# Free spectral range of an unbalanced Mach–Zehnder filter

## Premises and transmission

**Student:** Two guides differ in length by $\Delta L$, and their waves add in phase when that difference holds a whole number $m$ of guided wavelengths. That puts the peaks at the frequencies $f_m=mc/(n_{\rm eff}\Delta L)$. If I subtract neighbours, don't I get a spacing $c/(n_{\rm eff}\Delta L)$? Interference compares phases, so why should a group index enter?

**Lecturer:** Your peak condition is right, but your subtraction gives $n_{\rm eff}$ the same value at two different frequencies. We will derive the condition and then subtract without that assumption. The quantity we want is the free spectral range $\Delta f$, defined as the frequency separation of adjacent transmission peaks at one output.

Let $f$ be the frequency, $\omega=2\pi f$, and $c$ the speed of light in vacuum. The symbol $\lambda=c/f$ means the vacuum wavelength, and $k=\omega/c$. A guided mode varies as $e^{i(\beta z-\omega t)}$, with its amplitude normalised so that the squared modulus is the power. The effective index is defined by $\beta=k\,n_{\rm eff}$. There are five premises.

1. The device is linear and does not change with time, so each frequency can be treated separately.
2. The light travels in one mode of one polarisation, without reflection or conversion to other modes.
3. Both arms have the same real propagation constant $\beta(f)$ along their whole length, bends included. Their lengths are $L+\Delta L$ and $L$, with $\Delta L>0$.
4. A coupler divides the light between the arms and a second one recombines it. Both are lossless, split the power equally and do not depend on frequency.
5. In the band considered, $\beta$ is a smooth function of $f$ with $d\beta/df>0$.

**Student:** The fourth premise fixes the powers leaving a coupler. You need their phases too.

**Lecturer:** We choose the reference planes so that each coupler acts on the column of the two amplitudes through

$$C=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}.$$

Since $C^\dagger C$ is the unit matrix, it conserves power. Put the longer arm first and send unit amplitude into the first port. The first coupler gives the amplitudes $1/\sqrt2$ and $i/\sqrt2$. The arms multiply them by $e^{i\beta(L+\Delta L)}$ and $e^{i\beta L}$, so at the second coupler they are

$$\frac{e^{i\beta L}}{\sqrt2}\begin{pmatrix}e^{i\varphi}\\ i\end{pmatrix},\qquad \varphi=\beta\,\Delta L=\frac{2\pi f\,n_{\rm eff}(f)\,\Delta L}{c}.\tag{1}$$

Multiplying by $C$ gives $e^{i\beta L}(e^{i\varphi}-1)/2$ at the first output, called the bar port, and $ie^{i\beta L}(e^{i\varphi}+1)/2$ at the second, called the cross port. With $|e^{i\varphi}\pm1|^2=2\pm2\cos\varphi$, the power transmissions are

$$T_{\rm bar}=\sin^2\frac{\varphi}{2},\qquad T_{\rm cross}=\cos^2\frac{\varphi}{2}.\tag{2}$$

They add to one, and the common length $L$ has dropped out. The cross port has its peaks at $\varphi=2\pi m$, with $m$ an integer called the order:

$$f_m\,n_{\rm eff}(f_m)\,\Delta L=mc.\tag{3}$$

The bar port has its peaks at the odd multiples of $\pi$, one between each pair of cross-port peaks.

**Student:** Equation (3) is my condition, but you got it with equal splitting and no loss. Would unequal couplers or lossy arms move the peaks?

**Lecturer:** Give coupler $j$ the diagonal elements $t_j$ and the off-diagonal elements $is_j$, with $t_j$ and $s_j$ positive and $t_j^2+s_j^2=1$. Let the long and short arms attenuate the amplitude by positive factors $A_1$ and $A_2$. The same multiplication gives the cross amplitude $ie^{i\beta L}(pe^{i\varphi}+q)$, where $p=t_1A_1s_2$ and $q=s_1A_2t_2$. Therefore

$$T_{\rm cross}=p^2+q^2+2pq\cos\varphi.$$

The transmission now swings between $(p-q)^2$ and $(p+q)^2$. As long as $p$ and $q$ do not depend on frequency, its maxima remain at $\varphi=2\pi m$, and (3) stands.

## The spacing in frequency

**Student:** Then do the subtraction. Where does mine go wrong?

**Lecturer:** By the fifth premise $\varphi$ rises steadily with frequency, so each order occurs at most once in the band, and adjacent peaks have orders $m$ and $m+1$. Write (3) for both, with $n_m=n_{\rm eff}(f_m)$ and $\Delta f=f_{m+1}-f_m$, and subtract:

$$f_{m+1}n_{m+1}-f_mn_m=\frac{c}{\Delta L}.\tag{4}$$

Adding and subtracting $f_{m+1}n_m$ on the left turns this into

$$n_m\,\Delta f+f_{m+1}\,(n_{m+1}-n_m)=\frac{c}{\Delta L}.$$

You kept the first term and dropped the second.

**Student:** But I can make $\Delta L$ so long that the peaks are as close as I like. Then $n_{m+1}-n_m$ goes to zero. Why can't I drop it?

**Lecturer:** Because the term you keep goes to zero at the same rate. The index difference tends to $\Delta f\,dn_{\rm eff}/df$, and it is multiplied by the whole optical frequency. The ratio of the second term to the first therefore tends to $(f/n_{\rm eff})\,dn_{\rm eff}/df$, which contains no $\Delta L$. Bringing the peaks together does not remove the fractional error.

The left side of (4) is the change of the product $fn_{\rm eff}$, so the derivative that matters is the derivative of that product. We define the group index as

$$n_g=c\,\frac{d\beta}{d\omega}=\frac{d(fn_{\rm eff})}{df}=n_{\rm eff}+f\,\frac{dn_{\rm eff}}{df}.\tag{5}$$

It is positive by the fifth premise. By the fundamental theorem of calculus, (4) becomes

$$\int_{f_m}^{f_{m+1}}n_g(f)\,df=\frac{c}{\Delta L}.\tag{6}$$

The integral is $\Delta f$ times the average $\bar n_g$ of the group index between the two peaks. Hence

$$\boxed{\Delta f=\frac{c}{\bar n_g\,\Delta L}}\tag{7}$$

and no series expansion has been used to obtain it.

**Student:** That looks circular. To form the average I need both peaks, and the second peak is what I am trying to find.

**Lecturer:** It is an implicit equation, and it becomes explicit when $n_g$ is constant over one period. For a varying $n_g$, define the estimate made at the known peak,

$$\Delta f_0=\frac{c}{n_g(f_m)\,\Delta L},\tag{8}$$

and bound its error. Let a prime on $n_g$ mean a frequency derivative, and suppose $|n_g'|\le S$ between the peaks. Then $|n_g(f)-n_g(f_m)|\le S(f-f_m)$, and averaging over the interval gives $|\bar n_g-n_g(f_m)|\le S\Delta f/2$. Dividing (7) by (8) gives $\Delta f/\Delta f_0=n_g(f_m)/\bar n_g$, so

$$\frac{|\Delta f-\Delta f_0|}{\Delta f_0}\le\frac{S\,\Delta f}{2\bar n_g}.$$

This error does shrink as the peaks come together, unlike the error of using $n_{\rm eff}$.

For its sign and leading value, expand $n_g$ about $f_m$ inside (6):

$$n_g\,\Delta f+\tfrac12 n_g'\,\Delta f^2+O(\Delta f^3)=n_g\,\Delta f_0,$$

with $n_g$ and $n_g'$ taken at $f_m$. To first order $\Delta f=\Delta f_0$. Substituting that into the quadratic term gives

$$\Delta f=\Delta f_0-\frac{n_g'}{2n_g}\,\Delta f_0^2+O(\Delta f_0^3).\tag{9}$$

A group index that rises with frequency thus crowds the peaks together toward higher frequencies. If you expand about the midpoint of the two peaks instead, the linear term integrates to zero, and $\bar n_g$ differs from the midpoint value by $n_g''\Delta f^2/24$ to leading order.

**Student:** I still object to the name. We have a steady wave and no pulse, so nothing here travels at a group velocity.

**Lecturer:** The same derivative answers two questions. Take a pulse with carrier frequency $\omega_0$ and envelope $a(t)=\int\tilde a(\Omega)e^{-i\Omega t}d\Omega$, and suppose that across its spectrum $\beta=\beta_0+n_g\Omega/c$, where $\Omega=\omega-\omega_0$. After a length $z$ the field is

$$\int\tilde a(\Omega)\,e^{i\beta z-i(\omega_0+\Omega)t}\,d\Omega=e^{i(\beta_0z-\omega_0t)}\,a\!\left(t-\frac{n_gz}{c}\right).$$

The envelope is delayed by $n_gz/c$, so the delays of the two arms differ by $\tau=n_g\Delta L/c$. From (1) and (5), this same $\tau$ equals $d\varphi/d\omega$, the rate at which the phase difference turns when you tune a steady wave. Equation (8) therefore reads $\Delta f_0=1/\tau$. The position of a peak depends on the value of $\varphi$, and so on $n_{\rm eff}$. The distance to the next peak depends on the slope of $\varphi$, and so on $n_g$.

## The spacing in wavelength

**Student:** Equation (5) has a plus sign. Doesn't the wavelength form of the group index have a minus sign?

**Lecturer:** It does, by the chain rule. From $\lambda=c/f$ we have $d\lambda/df=-\lambda/f$, so $f\,d/df=-\lambda\,d/d\lambda$, and

$$\boxed{n_g=n_{\rm eff}-\lambda\,\frac{dn_{\rm eff}}{d\lambda}}\tag{10}$$

The derivative is the total one at fixed geometry. It includes the change of the material indices and the change of the mode's shape with wavelength.

For the spacing, put $\lambda_m=c/f_m$. The higher order has the shorter wavelength, so the positive separation is

$$\Delta\lambda=\lambda_m-\lambda_{m+1}=\frac{c\,\Delta f}{f_mf_{m+1}}=\frac{\lambda_m\lambda_{m+1}}{\bar n_g\,\Delta L},$$

where the last step uses (7). Insert $\lambda_{m+1}=\lambda_m-\Delta\lambda$ and solve for $\Delta\lambda$:

$$\Delta\lambda=\frac{\lambda_m^2}{\bar n_g\,\Delta L+\lambda_m}.\tag{11}$$

When $\lambda_m\ll\bar n_g\Delta L$, and the group index changes by a small fraction of itself over one period, this reduces to

$$\boxed{\Delta\lambda\approx\frac{\lambda^2}{n_g\,\Delta L}}\tag{12}$$

**Student:** So the wavelength form needs one more approximation than the frequency form.

**Lecturer:** Yes. Dropping $\lambda_m$ from the denominator of (11) multiplies the result by $1+\lambda_m/(\bar n_g\Delta L)$, which equals $1+\Delta f/f_m$. With a constant group index the peaks are evenly spaced in frequency, while their wavelength spacing grows toward longer wavelengths.

## The group index of a guide

**Student:** Suppose I build the guide from materials whose indices do not depend on frequency. Wouldn't $n_g$ equal $n_{\rm eff}$ then?

**Lecturer:** We can decide that with a symmetric slab, which will also be the building block of our rib. Take a core of index $n_a$ and thickness $d$, centred on $y=0$, between two half-spaces of lower index $n_b$. As a premise of the model, let the field be a real scalar $\psi(y)$ that decays far from the core, has continuous value and slope, and obeys

$$\frac{d^2\psi}{dy^2}+k^2n(y)^2\,\psi=\beta^2\psi.\tag{13}$$

Call the slab's effective index $N=\beta/k$ and its group index $N_g$. The fundamental mode is $\cos(2uy/d)$ inside the core and $\cos u\;e^{-w(2|y|/d-1)}$ outside. Substitution in (13) gives

$$u=\frac{kd}{2}\sqrt{n_a^2-N^2},\qquad w=\frac{kd}{2}\sqrt{N^2-n_b^2}.$$

The field is continuous by construction, and continuity of its slope requires $w=u\tan u$. Define $V=(kd/2)\sqrt{n_a^2-n_b^2}$, so that $V^2=u^2+w^2=u^2/\cos^2u$. The mode is then fixed by

$$u=V\cos u,\qquad N^2=n_a^2-\left(\frac{2u}{kd}\right)^2.\tag{14}$$

The function $u-V\cos u$ rises monotonically from $-V$ to $\pi/2$ as $u$ goes from $0$ to $\pi/2$, so there is one root in that interval.

**Student:** That root is implicit. Must I differentiate it numerically to find $N_g$?

**Lecturer:** No, differentiate (13) instead. With a dot for $\partial/\partial\omega$,

$$\frac{d^2\dot\psi}{dy^2}+(k^2n^2-\beta^2)\,\dot\psi=\left[\frac{d\beta^2}{d\omega}-\frac{\partial(k^2n^2)}{\partial\omega}\right]\psi.$$

Multiply by $\psi$ and integrate over all $y$. Two integrations by parts move the second derivative from $\dot\psi$ to $\psi$, with no boundary terms because the fields and their slopes are continuous and decay. The left side then vanishes by (13), which leaves

$$\frac{d\beta^2}{d\omega}\int\psi^2dy=\int\frac{\partial(k^2n^2)}{\partial\omega}\,\psi^2dy.$$

By (5), $d\beta^2/d\omega=2\omega NN_g/c^2$. Likewise $\partial(k^2n^2)/\partial\omega$ is $2\omega n_an_{g,a}/c^2$ in the core and $2\omega n_bn_{g,b}/c^2$ outside, where $n_{g,a}=d(fn_a)/df$ and $n_{g,b}=d(fn_b)/df$. If $\Gamma$ is the fraction of $\int\psi^2dy$ that lies in the core,

$$NN_g=\Gamma\,n_an_{g,a}+(1-\Gamma)\,n_bn_{g,b}.\tag{15}$$

The core contributes $(d/2)(1+\sin u\cos u/u)$ to the integral, which equals $(d/2)(1+\sin^2u/w)$ because $w=u\tan u$. The two tails together contribute $(d/2)\cos^2u/w$. The sum is $(d/2)(1+1/w)$, so

$$\Gamma=1-\frac{\cos^2u}{1+u\tan u}.\tag{16}$$

**Student:** With my frequency-independent materials, the right side of (15) is the average of $n^2$ weighted by $\psi^2$. Isn't that average $N^2$?

**Lecturer:** Multiply (13) itself by $\psi$ and integrate by parts once. Writing $\langle n^2\rangle$ for your average, you find

$$N^2=\langle n^2\rangle-\frac{\int(d\psi/dy)^2\,dy}{k^2\int\psi^2\,dy}.$$

The last integral ratio is positive for any confined field. Thus $NN_g=\langle n^2\rangle>N^2$, and $N_g>N$. Confinement makes the two indices differ even when the materials have no dispersion.

## A silicon rib

**Student:** Then give me a length I can check. Take a silicon rib 3 µm thick, and ask for peaks spaced by $\Delta f_*$ = 100 GHz at the cross port, with one of them at $f_0$ = 193.1 THz.

**Lecturer:** The vacuum wavelength is $\lambda_0$ = 1552.52 nm. We use a model rib with an assumed width of 2.5 µm, an assumed thickness of 2 µm for the silicon on either side, and a cladding above and below with an assumed constant index $n_{\rm cl}$ = 1.45. For the core we assume one undamped oscillator,

$$n_{\rm co}^2=1+\frac{\varepsilon_s-1}{1-r^2},\qquad r=\frac{hf}{E_0},$$

where $h$ is Planck's constant. Here $\varepsilon_s$ = 11.7 is the compiled static dielectric constant of silicon (Ioffe Institute, 300 K), and $E_0$ = 4 eV is an assumed oscillator energy. The numbers that follow belong to this model.

Since $n\,d(fn)/df=n^2+(f/2)\,d(n^2)/df$, the core's group index follows from

$$n_{\rm co}n_{g,\rm co}=n_{\rm co}^2+\frac{(\varepsilon_s-1)\,r^2}{(1-r^2)^2}.\tag{17}$$

At $f_0$ this gives $n_{\rm co}$ = 3.4849 and $n_{g,\rm co}$ = 3.6176.

**Student:** A rib confines light in two directions, and you have solved a slab. Nor have you shown that so thick a guide has a single mode.

**Lecturer:** The second premise asks that the light travel in one mode, and we take that to be the fundamental. For the two directions we define the model by the effective-index construction, which consists of three slab problems. Slab 1 is the vertical cut through the rib, and slab 2 is the vertical cut beside it, each with $n_a=n_{\rm co}$ and $n_b=n_{\rm cl}$. Slab 3 is horizontal: its thickness is the rib width, its core index is $N_1$, and its outer index is $N_2$. The effective and group indices of slab 3 are the model's $n_{\rm eff}$ and $n_g$.

Equation (15) allows both media to be dispersive, so it applies to slab 3 with the group indices of slabs 1 and 2 as inputs. Equations (14) to (16) give, at $f_0$:

| Slab | $V$ | $u$ | $\Gamma$ | $N$ | $N_g$ |
|---|---|---|---|---|---|
| 1, through the rib | 19.24 | 1.4931 | 0.9997 | 3.4762 | 3.6258 |
| 2, beside the rib | 12.82 | 1.4569 | 0.9991 | 3.4662 | 3.6342 |
| 3, horizontal | 1.330 | 0.8638 | 0.7902 | 3.4720 | 3.6297 |

We have $N_1>N_2$, as slab 3 requires, and the last row shows that $n_g$ exceeds $n_{\rm eff}$ by 0.158.

**Student:** How much of that excess comes from the core material, and how much from confinement?

**Lecturer:** Insert (15) for slabs 1 and 2 into (15) for slab 3. With the overall core weight $G=\Gamma_3\Gamma_1+(1-\Gamma_3)\Gamma_2$, the result is

$$n_{\rm eff}\,n_g=G\,n_{\rm co}n_{g,\rm co}+(1-G)\,n_{\rm cl}^2.$$

The last term of (17) represents the material dispersion, and multiplied by $G/n_{\rm eff}$ it contributes 0.133 to $n_g$. The remaining, smaller part of the excess, 0.025, comes from confinement.

Now solve (8) for the length that gives the requested spacing:

$\Delta L_*=c/(n_g\,\Delta f_*)$ = 825.94 µm.

**Student:** That uses up the one free length, and I also asked for a peak at $f_0$. By (3) your length gives the order $m_*=n_{\rm eff}\Delta L_*/\lambda_0$ = 1847.07, whereas a peak needs an integer.

**Lecturer:** Take the nearest integer, $m$ = 1847, and set

$\Delta L=m\lambda_0/n_{\rm eff}$ = 825.90 µm.

This puts a peak at $f_0$. The spacing (8) is inversely proportional to the length, so it becomes $\Delta f_0=\Delta f_*\,m_*/m$. Because $|m_*-m|\le1/2$, the rounding changes it by at most $\Delta f_*/(2m)$, which is 27 MHz. Here we get $\Delta f_0$ = 100.0038 GHz, and the delay between the arms is $\tau$ = 10.0 ps.

**Student:** I want a check that makes no use of the group index. Solve the three slabs again at $f_0+\Delta f_0$ and put the new effective index straight into (1). Has the phase advanced by one cycle?

**Lecturer:** It has advanced by 1.000028 cycles. The excess over one means that the next peak lies slightly below $f_0+\Delta f_0$. Dividing that excess by the local slope of the phase, counted in cycles per unit frequency, places the peak 2.8 MHz lower.

Compare this with (9). The group indices from (15) at the two frequencies give the slope $n_g'$ = 0.00204 per THz, so the predicted reduction $n_g'\Delta f_0^2/(2n_g)$ is 2.8 MHz, in agreement. The spacing between the two peaks is thus $\Delta f$ = 100.0010 GHz.

In wavelength, (12) gives 0.8040 nm, while the difference of the two peak wavelengths is 0.8036 nm, as (11) requires.

The filter's peaks lie 100.0 GHz apart, while those found by holding $n_{\rm eff}$ constant, as you first did, lie 104.5 GHz apart and drift further from the true ones with every order. Both curves show $T_{\rm cross}$ from (2) against $f-f_0$ for $\Delta L$ = 825.90 µm, and they share the peak at $f_0$. The filter's curve takes its phase from the integral of $n_g$, continued from $f_0$ with the slope $n_g'$ just found.

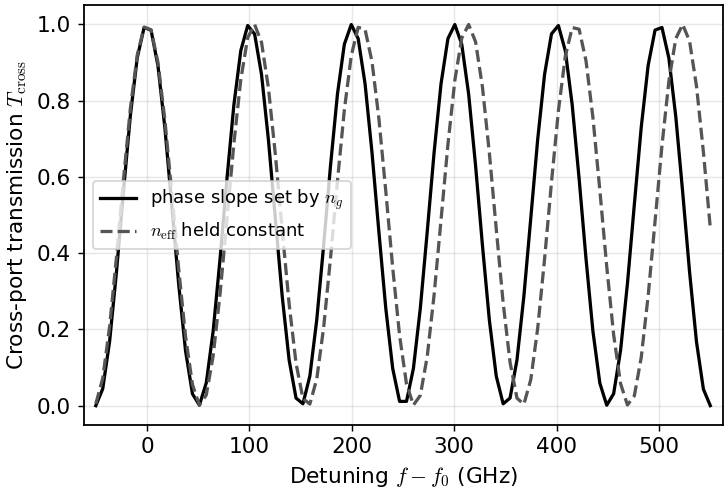

**Student:** And if I had chosen the length with the effective index?

**Lecturer:** You would have taken $c/(n_{\rm eff}\Delta f_*)$ = 863.5 µm, which is too long by 4.5 percent. By (8) the model filter would then have a free spectral range of $\Delta f_*\,n_{\rm eff}/n_g$ = 95.7 GHz, short of the requested 100 GHz by 4.3 GHz.